# Oral examination: more than two electrons in one orbital

**Examiner:** An atom's density matrix is a table that tells us how many electrons any chosen orbital holds. Many programs start a molecular calculation by simply adding the matrices of the separate atoms. Take two atoms: an orbital on one holds 2 electrons, its partner on the other holds $n$. Their overlap is $s$. What must be true of every orbital in a real state?

**Student:** It holds at most 2 electrons, one of each spin.

**Examiner:** Does the summed matrix respect that?

**Student:** With two full orbitals, I doubt it. But if the partner holds only 1, there is room. I'd expect no violation until the overlap passes some threshold.

**Examiner:** Here is the excess above 2, calculated for this two-orbital model. Find your threshold.

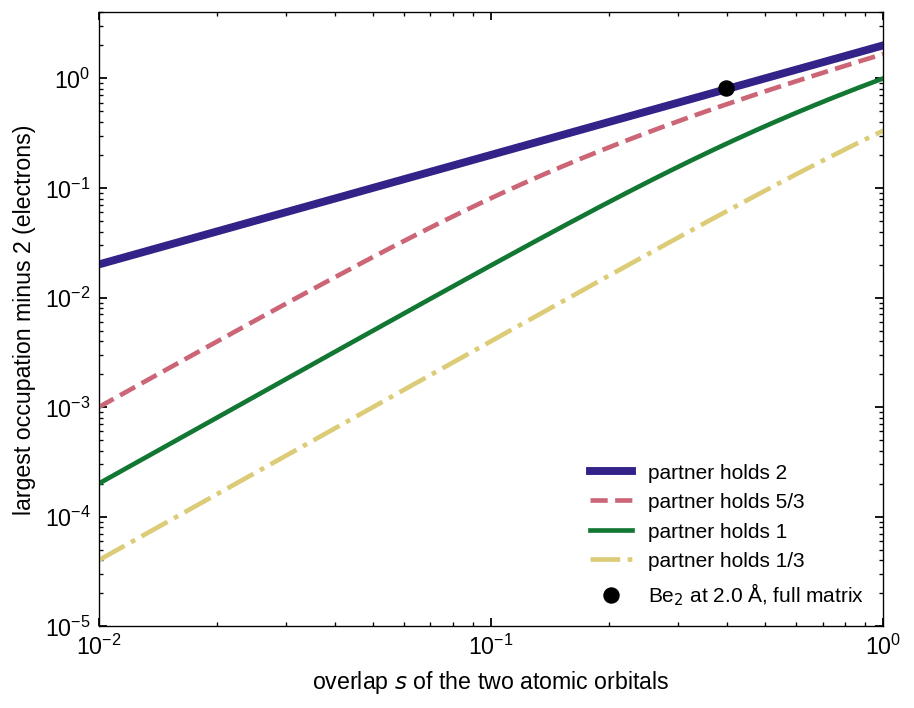

**Student:** At a threshold the excess would fall to zero. On a logarithmic axis the curve would plunge there. The green one doesn't: it runs straight to the left edge. So I was wrong, at least over the range drawn.

**Examiner:** How steep is it there?

**Student:** From $s=0.1$ down to $0.01$ it drops two decades. The thick blue line drops one. So green goes as $s^2$, blue as $s$.

**Examiner:** Now exclude a threshold further left. The largest occupation is the maximum, over all angles $\theta$, of

$$2\cos^2\theta+n\sin^2\theta+2m\sin\theta\cos\theta,\qquad m=\sqrt{2n}\,s.$$

Start at $\theta=0$ and tilt slightly.

**Student:** For small $\theta$ that is $2+2m\theta-(2-n)\theta^2$. The gain is linear, the price quadratic. A small enough tilt always pays, however weak the overlap, provided the partner isn't empty.

**Examiner:** And the best tilt?

**Student:** $\theta=m/(2-n)$, which gives an excess of $m^2/(2-n)=2ns^2/(2-n)$. For green that is $2s^2$, or 0.02 at $s=0.1$. The curve agrees.

**Examiner:** Your formula fails for blue.

**Student:** There $n=2$, so tilting costs nothing. The angle goes all the way to 45°, and the excess is $m=2s$.

**Examiner:** Then explain the dashed curve.

**Student:** It starts parallel to green and ends nearly parallel to blue. The price is small, since $2-n=1/3$. The change should come when $2m$ matches it: $2\sqrt{10/3}\,s=1/3$, so $s\approx0.09$. That is where the curve is bending.

**Examiner:** Last, the black dot: two beryllium atoms, squeezed to 2.0 Å, in a minimal basis. Its calculation also includes the inner 1s orbitals.

**Student:** It lies almost on blue, so the two full 2s orbitals account for nearly all of it. Read its height, add 2, and you have the electrons assigned to a single orbital.

**Examiner:** Which state of the molecule has that density matrix?

**Student:** None. And by the tilt argument, pulling the atoms apart shrinks the excess but doesn't remove it while any overlap remains.